# Margin comments on the pair formula for dopant diffusivity

**The line under comment.** A dopant A sits on substitutional sites and moves as a pair with a vacancy (AV) or a self-interstitial (AI). For dilute pairs in local equilibrium with A, and for uniform defect concentrations,

$$D_A = d_{AV}K_{AV}C_V + d_{AI}K_{AI}C_I,\qquad K_{AX}=\frac{C_{AX}}{C_A C_X}.$$

Here $C$ is a number per volume, $d_{AX}$ is the diffusivity of the pair, and $K_{AX}$ has the unit of a volume. The comments derive this line and then run it backwards, from readings to pair parameters, for phosphorus in germanium.

## Beside "$K_{AX}$": which charge state?

$C_V$, $C_I$ and $C_{AX}$ are sums over charge states. The electron concentration is taken as uniform, in equilibrium, and equal in all samples compared. At fixed temperature it then fixes the proportions of the charge states, so $K_{AX}$ is one constant and $d_{AX}$ is the average over the charge states of the pair. A uniform electron concentration in equilibrium also means a uniform electrostatic potential, so charged pairs have no drift term.

## Beside "local equilibrium": where do the reaction terms go?

Let $R_V$ and $R_I$ be the net rates per volume at which substitutional atoms enter the two kinds of pair. Substitutional atoms are taken not to move by themselves, so

$$\partial_t C_A=-R_V-R_I,\qquad \partial_t C_{AX}=d_{AX}\nabla^2C_{AX}+R_X .$$

The rates cancel in the sum. With the total dopant concentration $C_T=C_A+C_{AV}+C_{AI}$,

$$\partial_t C_T=\nabla^2\left(d_{AV}C_{AV}+d_{AI}C_{AI}\right).$$

Local equilibrium enters now. It gives $C_{AX}=r_XC_A$ with $r_X=K_{AX}C_X$. Uniform defect concentrations make $r_X$ uniform, so it passes through the Laplacian. Since $C_T=(1+r_V+r_I)C_A$,

$$\partial_t C_T=D\,\nabla^2C_T,\qquad D=\frac{d_{AV}r_V+d_{AI}r_I}{1+r_V+r_I}.$$

## Beside "dilute": what does the word do?

It removes the denominator. Since $D_A/D=1+r_V+r_I$, the dilute formula exceeds $D$ by the fraction $r_V+r_I$.

The form with the denominator also shows what $D$ means. The fraction $r_X/(1+r_V+r_I)$ of the dopant atoms is in pairs AX at any moment, and $D$ is the average of the diffusivities $d_{AV}$, $d_{AI}$ and zero, weighted by the fractions of atoms in AV, in AI and on substitutional sites.

## Beside the whole line: can it be inverted?

One value of $D_A$ cannot separate two terms, and within a term it cannot separate $d_{AX}$ from $K_{AX}$. Two further kinds of data do this: a change of $C_V$, and a count of pairs.

**The problem.** Three germanium samples with phosphorus are annealed at 700 °C. Each has its own uniform vacancy concentration; sample 0 is at defect equilibrium. The readings are made for this exercise and rounded as data are.

| Sample | $C_V$ (cm⁻³) | $D_A$ (cm²/s) |
|---|---|---|
| − (vacancy-poor) | 2.5 × 10¹³ | 5.5 × 10⁻¹⁵ |
| 0 (equilibrium) | 10¹⁴ | 1.63 × 10⁻¹⁴ |
| + (vacancy-rich) | 4.0 × 10¹⁴ | 6.5 × 10⁻¹⁴ |

In sample + a pair count gives $r_+=C_{AV}/C_A=$ 0.20 %.

The relative standard errors are $u_D=$ 4 % for each diffusivity, independently, and $u_r=$ 10 % for the pair count. The vacancy concentrations share one calibration factor with relative standard error $u_C=$ 20 %; their ratios are taken as free of error. The errors of diffusivity, pair count and calibration are independent of each other.

Find the vacancy and interstitial parts of $D_A$ at defect equilibrium, then $K_{AV}$ and $d_{AV}$, each with its error. Both kinds of pair are taken as dilute.

## Beside "$C_I$": it is not a free quantity

Vacancies and self-interstitials are taken to be in local recombination equilibrium. Mass action then gives $C_IC_V=C_I^{eq}C_V^{eq}$. With $s=C_V/C_V^{eq}$ it follows that $C_I=C_I^{eq}/s$, and the formula becomes

$$D_A(s)=a\,s+\frac{b}{s},\qquad a=d_{AV}K_{AV}C_V^{eq},\quad b=d_{AI}K_{AI}C_I^{eq}.$$

Thus $a$ and $b$ are the two parts sought at equilibrium. The vacancy part grows with $s$ while the interstitial part falls, and this difference separates them.

## Beside the two outer samples: solving for $a$ and $b$

The table has $s=q$ in sample + and $s=1/q$ in sample −, with $q=4$. Hence

$$D_+=aq+\frac bq,\qquad D_-=\frac aq+bq .$$

Multiply the first equation by $q$, the second by $1/q$, and subtract: $b$ drops out. Exchanging the two factors removes $a$ instead. With $\Delta=q^2-q^{-2}$,

$$a=\frac{qD_+-D_-/q}{\Delta},\qquad b=\frac{qD_--D_+/q}{\Delta}.$$

The readings give $a=$ 1.62 × 10⁻¹⁴ cm²/s and $b=$ 3.61 × 10⁻¹⁶ cm²/s.

With $\rho=D_+/D_-$, division of the two solutions gives $b/a=(q^2-\rho)/(q^2\rho-1)$, so $\rho$ fixes the ratio of the two parts but not their sizes. Vacancy pairs alone would give $\rho=q^2=16$, and interstitial pairs alone would give $\rho=1/16$. Non-negative $a$ and $b$ require a ratio between these bounds. The readings give $\rho=$ 11.8, which meets the requirement.

## Beside sample 0: a test of the model

Sample 0 has served so far to define $s$; its diffusivity has not been used. Adding the two equations gives

$$D_++D_-=(a+b)\left(q+\frac1q\right),$$

so the model predicts $D_0=a+b=(D_++D_-)/(q+1/q)$, which is 1.66 × 10⁻¹⁴ cm²/s. Let $\sigma_\pm=u_DD_\pm$ be the standard errors of the outer readings. The prediction has the standard error $\sqrt{\sigma_+^2+\sigma_-^2}/(q+1/q)$, or 6.1 × 10⁻¹⁶ cm²/s.

The reading differs from the prediction by 2.9 × 10⁻¹⁶ cm²/s. The combined standard error of reading and prediction is 9.0 × 10⁻¹⁶ cm²/s. The difference is smaller, so sample 0 gives no ground to reject the model.

The diffusivity $D_A$ and its two parts are plotted against $s$ on logarithmic axes, with $a$ and $b$ fixed at the values from the outer samples. The curve for $D_A$ passes through the two outer readings by construction, and the reading of sample 0 lies close to it. The two parts are equal at $s=$ 0.149, below the vacancy-poor sample, so the vacancy part is the larger one in all three samples.

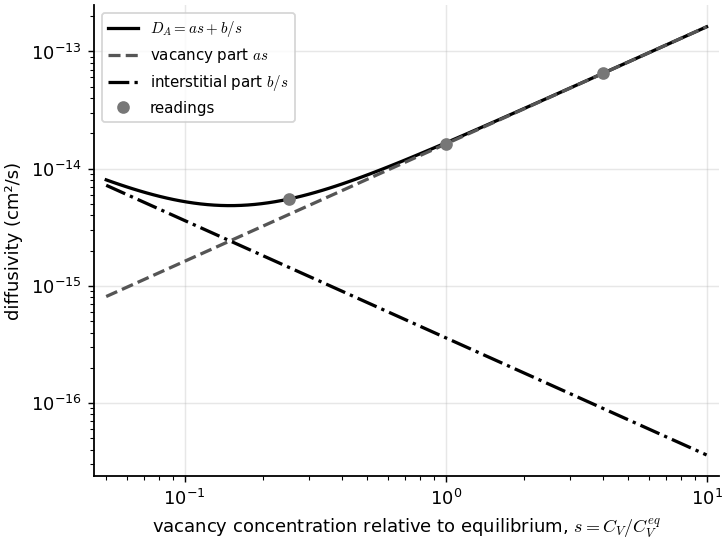

## Beside "error of $a$ and $b$": they are not independent

Both are linear in the same two readings, so their variances and covariance follow directly:

$$\sigma_a^2=\frac{q^2\sigma_+^2+\sigma_-^2/q^2}{\Delta^2},\qquad
\sigma_b^2=\frac{q^2\sigma_-^2+\sigma_+^2/q^2}{\Delta^2},$$

$$\operatorname{cov}(a,b)=-\frac{\sigma_+^2+\sigma_-^2}{\Delta^2}.$$

The relative errors are 4.0 % for $a$ and 19 % for $b$. The covariance is negative: an error in one reading that raises one part lowers the other.

## Beside "vacancy mechanism": how large is its share?

Let $f=a/(a+b)$ be the vacancy share at equilibrium and $g=1-f$ the interstitial share. Inserting the solutions, and using $\Delta=(q-1/q)(q+1/q)$, gives

$$f=\frac{q\rho-1/q}{(q-1/q)(1+\rho)},\qquad
\frac{df}{d\rho}=\frac{q+1/q}{(q-1/q)(1+\rho)^2}.$$

A factor common to $D_+$ and $D_-$ cancels in $\rho$ and therefore in $f$. The independent errors give $\rho$ a relative error $\sqrt2\,u_D$ to first order. Hence

$$\sigma_f=\sqrt2\,u_D\,\frac{q+1/q}{q-1/q}\,\frac{\rho}{(1+\rho)^2}.$$

The result is $f=$ 97.8 %, with a standard error of 0.46 percentage points. The interstitial share is $g=$ 2.2 % with the same absolute error. In these made-up data it exceeds zero by more than four standard errors, although vacancy pairs carry most of the diffusion.

## Beside "change $C_V$": by how much?

Write $\rho$ in terms of $f$, $g$ and $q$. The error becomes

$$\sigma_f=\sqrt2\,u_D\,\frac{f^2+g^2+fg\,(q^2+q^{-2})}{q^2-q^{-2}}.$$

Put $q=e^x$ with $x>0$. The fraction is then

$$\frac{f^2+g^2}{2\sinh 2x}+fg\coth 2x .$$

Both terms fall as $x$ grows. The error diverges for $q\to1$, where the samples no longer differ, and falls towards $\sqrt2\,u_D\,fg$ for $q\to\infty$. The relative error of $g$ therefore has the lower bound $\sqrt2\,u_D\,f$, which a larger $q$ approaches but does not cross. Here the bound is 5.5 %, against 21 % for $q=4$.

## Beside "$d_{AV}K_{AV}$": splitting the product

The pair count supplies the missing equation. In sample +, $r_+=K_{AV}C_{V+}$, and the vacancy part of the diffusivity is $aq=d_{AV}r_+$. Therefore

$$K_{AV}=\frac{r_+}{C_{V+}},\qquad d_{AV}=\frac{aq}{r_+}.$$

The vacancy calibration enters $K_{AV}$ but not $d_{AV}$, since $a$ and $q$ depend on the vacancy concentrations through their ratios alone. To first order the relative variances are

$$u_K^2=u_r^2+u_C^2,\qquad u_d^2=u_a^2+u_r^2,\qquad u_a=\frac{\sigma_a}{a}.$$

The inferred pair parameters are:

- $K_{AV}=$ 5.00 × 10⁻¹⁸ cm³, with a relative error of 22 %;
- $d_{AV}=$ 3.25 × 10⁻¹¹ cm²/s, with a relative error of 11 %.

No pair count was given for AI, so $b$ remains an undivided product.

## Beside the two errors: do not combine them as if independent

The count $r_+$ stands in the numerator of $K_{AV}$ and in the denominator of $d_{AV}$. Their relative errors thus have the covariance $-u_r^2$, and for the product

$$u_{dK}^2=u_d^2+u_K^2-2u_r^2=u_a^2+u_C^2 .$$

The pair count cancels because $d_{AV}K_{AV}=a/C_V^{eq}$ contains no $r_+$. The product has a relative error of 20 %. Leaving out the covariance would give 25 %.

## Beside "dilute", once more: checking the premise

The vacancy pairs in sample + contribute $r_+=$ 0.20 % to the sum $r_V+r_I$ that the dilute form drops. This is less than the 4 % error of the diffusivity reading. For AI, diluteness remains a premise. All inferred values belong to the model with these made-up readings; they are not measured properties of phosphorus in germanium.